# Appendix. Chloride depletion and the ratio of crossover to optimum pressure

## A.1 The rate law and the assumption

Consider a niobium surface exposed to NbCl₅ in hydrogen. The model has two surface reactions, reduction of the chloride and attack of the metal by the chloride:

$$\mathrm{NbCl_5}+\tfrac52\,\mathrm{H_2}\rightarrow \mathrm{Nb}+5\,\mathrm{HCl},$$

$$\mathrm{Nb}+\nu\,\mathrm{NbCl_5}\rightarrow(1+\nu)\,\mathrm{NbCl}_z .$$

The chlorine balance $5\nu=z(1+\nu)$ gives $\nu=z/(5-z)$ for $0<z<5$. We assume that the etch product is gaseous with $z$ = 4, that is NbCl₄, so that $\nu=4$, and keep $\nu$ general in the derivation. The products leave without reacting again, and the metal is thick enough to sustain steady etching.

Rates are counted in niobium atoms per unit area and time, with growth positive. We postulate a growth rate $aP_s$ and an etch rate $bP_s^2$, where $P_s$ is the partial pressure of NbCl₅ at the surface. These reaction orders are premises separate from the stoichiometry. The coefficients $a$ and $b$ are positive constants at fixed temperature and hydrogen pressure. The net rate is

$$R=aP_s-bP_s^2=\frac{a^2}{4b}-b\left(P_s-\frac{a}{2b}\right)^2. \tag{A1}$$

It peaks at $P_s=a/(2b)$ with the value $R_{\max}=a^2/(4b)$ and changes to etching at $P_s=a/b$, twice the optimum pressure.

The controlled variable is the partial pressure $P$ of NbCl₅ in the bulk gas. To read the factor of two as a statement about $P$, one must set $P_s=P$ in Eq. (A1). This is the assumption examined here: the gas supplies the chloride with no drop in partial pressure.

## A.2 The chloride balance

Let a stagnant, isothermal layer of ideal gas, of thickness $\delta$ and temperature $T$, separate the surface from a well-mixed bulk. We work in the dilute limit, in which the hydrogen pressure is uniform and the chloride moves by Fick diffusion with a constant coefficient $D$. No reaction takes place within the layer. In the steady state the concentration profile is then linear, and the flux of NbCl₅ towards the surface is

$$J=g\,(P-P_s),\qquad g=\frac{D}{k_BT\delta}, \tag{A2}$$

where $k_B$ is Boltzmann's constant.

Each deposited atom uses one molecule of NbCl₅, and each etched atom uses $\nu$ molecules. The two rates, which subtract in the net growth, therefore add in the consumption of chloride:

$$g\,(P-P_s)=aP_s+\nu bP_s^2. \tag{A3}$$

Introduce the scaled pressures, the scaled rate and the Damköhler number of the reduction,

$$x=\frac{bP_s}{a},\qquad y=\frac{bP}{a},\qquad r=\frac{bR}{a^2},\qquad \varepsilon=\frac{a}{g}.$$

Equations (A1) and (A3) become

$$r=x(1-x),\qquad y=x+\varepsilon x(1+\nu x). \tag{A4}$$

The assumption $P_s=P$ is the limit $\varepsilon\to0$. For $x\ge0$, $y$ rises monotonically from zero without bound, so each bulk pressure has one steady state. It is the non-negative root of the quadratic,

$$x=\frac{2y}{1+\varepsilon+\sqrt{(1+\varepsilon)^2+4\nu\varepsilon y}}. \tag{A5}$$

## A.3 The first correction to the rate

For small $\varepsilon$ at fixed $y$, one iteration of the second of Eqs. (A4) gives

$$x=y-\varepsilon y(1+\nu y)+O(\varepsilon^2).$$

Since $dr/dx=1-2x$, the net rate is

$$r=y(1-y)-\varepsilon\,y(1-2y)(1+\nu y)+O(\varepsilon^2). \tag{A6}$$

The correction is negative for $y<1/2$ and positive for $y>1/2$. Depletion lowers the surface pressure, which reduces the net rate on the rising side of the parabola and increases it on the falling side.

Collecting powers of $y$ gives

$$r=(1-\varepsilon)\,y-\left[1+(\nu-2)\varepsilon\right]y^2+2\nu\varepsilon\,y^3+O(\varepsilon^2).$$

The changes in the linear and quadratic terms can be absorbed into new values of $a$ and $b$, which would leave the factor of two intact. The cubic term cannot be absorbed in this way. It is proportional to $\nu$ and thus comes from the chloride consumed by etching.

## A.4 The optimum and the crossover

Because $x$ increases with $y$, the derivative $dr/dy$ has the sign of $1-2x$. The maximum therefore stays at $x=1/2$ and the crossover at $x=1$. The peak rate remains $a^2/(4b)$ for every $\varepsilon$.

Inserting these two values of $x$ into Eq. (A4) gives the bulk pressures of the optimum and the crossover, with no expansion in $\varepsilon$:

$$P_{\rm opt}=\frac{a}{2b}\left[1+\left(1+\frac{\nu}{2}\right)\varepsilon\right],\qquad P_\times=\frac{a}{b}\left[1+(1+\nu)\varepsilon\right]. \tag{A7}$$

Both move upwards, and the crossover moves by the larger fraction. Although the net rate vanishes there, the surface still draws a chloride flux $(1+\nu)a^2/b$. The ratio of the two pressures is

$$\rho=\frac{P_\times}{P_{\rm opt}}=2+\frac{\nu\varepsilon}{1+(1+\nu/2)\,\varepsilon}=2+\nu\varepsilon+O(\varepsilon^2). \tag{A8}$$

The first correction to the factor of two is thus $\nu\varepsilon$. It exceeds the full excess $\rho-2$ by the factor $1+(1+\nu/2)\varepsilon$. The ratio increases monotonically with $\varepsilon$ and has the upper bound $4(1+\nu)/(2+\nu)$.

For $\nu=4$ the ratio lies between 2 and 10/3, and Eq. (A8) and its inverse read

$$\rho=2\,\frac{1+5\varepsilon}{1+3\varepsilon},\qquad \varepsilon=\frac{\rho-2}{10-3\rho}. \tag{A9}$$

Within the model, the two pressures and the peak rate therefore determine the surface kinetics. The ratio fixes $\varepsilon$, Eq. (A7) then gives $a/b=P_\times/(1+5\varepsilon)$, and $a=4R_{\max}/(a/b)$.

Suppose that the working pressure is set to $P_\times/2$, as the uncorrected rule prescribes. Then $y=\tfrac12[1+(1+\nu)\varepsilon]$, and the expansion of $x$ gives $x=\tfrac12+\nu\varepsilon/4+O(\varepsilon^2)$. The fractional loss of rate is

$$1-\frac{R}{R_{\max}}=(2x-1)^2=\frac{\nu^2\varepsilon^2}{4}+O(\varepsilon^3). \tag{A10}$$

The error of first order in the pressure thus produces a loss of second order in the rate.

## A.5 Size of the correction for NbCl₅ and hydrogen

Take $T$ = 1200 K, a total pressure of 10 kPa and a molecular mass $m$ = 270.2 amu for NbCl₅. Let $s$ be the fraction of the impinging chloride molecules that are reduced to metal. The kinetic-theory impingement flux $P_s/\sqrt{2\pi mk_BT}$ gives

$$a=\frac{s}{\sqrt{2\pi mk_BT}},\qquad \varepsilon=\frac{s\,\delta}{D}\sqrt{\frac{k_BT}{2\pi m}}. \tag{A11}$$

The assumed parameters are $s$ = 0.0005, $D$ = 40 cm²/s, $\delta$ = 5 mm and a surface crossover pressure $a/b$ = 100 Pa. All the numbers that follow belong to this model and are not measured properties of niobium or its chlorides.

These parameters give $\varepsilon$ = 0.0479 and a peak rate of 5.78 × 10¹⁹ atoms m⁻² s⁻¹. The optimum moves from 50 Pa to 57.2 Pa, a rise of 14.4 %. The crossover moves from 100 Pa to 124 Pa, a rise of 24.0 %. The first correction to the ratio is $4\varepsilon$ = 0.192, against a full excess $\rho-2$ = 0.168.

The table adds a thinner and a thicker layer, both assumed, with the other parameters unchanged. The largest chloride mole fraction among its entries is 2.0 %.

| $\delta$ (mm) | $\varepsilon$ | $P_{\rm opt}$ (Pa) | $P_\times$ (Pa) | $2+4\varepsilon$ | $\rho$ from Eq. (A9) |
|---|---|---|---|---|---|
| 1 | 0.00958 | 51.4 | 105 | 2.038 | 2.037 |
| 5 | 0.0479 | 57.2 | 124 | 2.192 | 2.168 |
| 20 | 0.192 | 78.7 | 196 | 2.767 | 2.487 |

By Eq. (A9), the ratio stays within 1 % of 2 if $\varepsilon$ is at most 0.00508, which here requires a layer no thicker than 0.53 mm.

For the layer of 5 mm, Eq. (A5) shows that working at $P_\times/2$ loses 0.59 % of the peak rate. At the uncorrected crossover $P=a/b$, where the assumption $P_s=P$ predicts zero net rate, the same equation gives continued growth at 57 % of the peak rate.

The peak keeps its height but moves to higher pressure as the layer thickens, and the crossover moves further still, so that the metal continues to grow at $P=a/b$. The curves show $R/R_{\max}$ against the bulk pressure, from Eqs. (A4) and (A5) with $\nu=4$ and $a/b$ = 100 Pa, for the three layers of the table and for the parabola without depletion. For the layer of 20 mm the crossover lies beyond the plotted range, at 196 Pa.

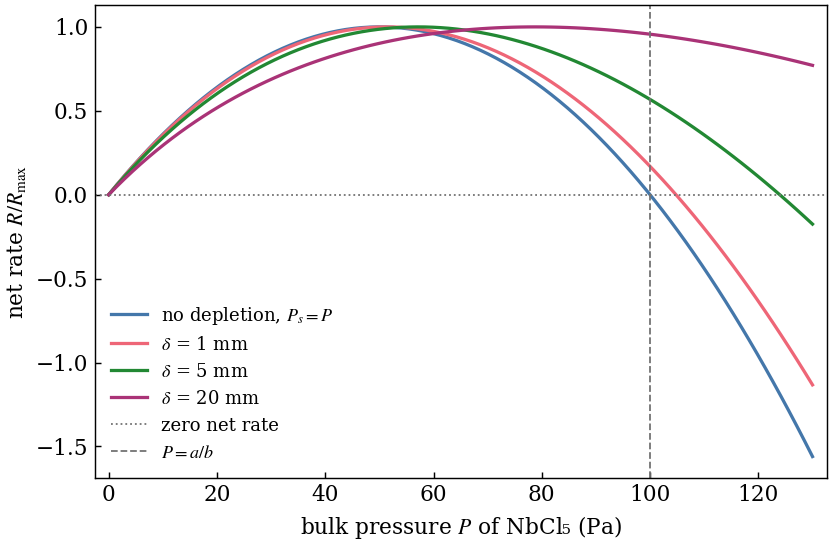

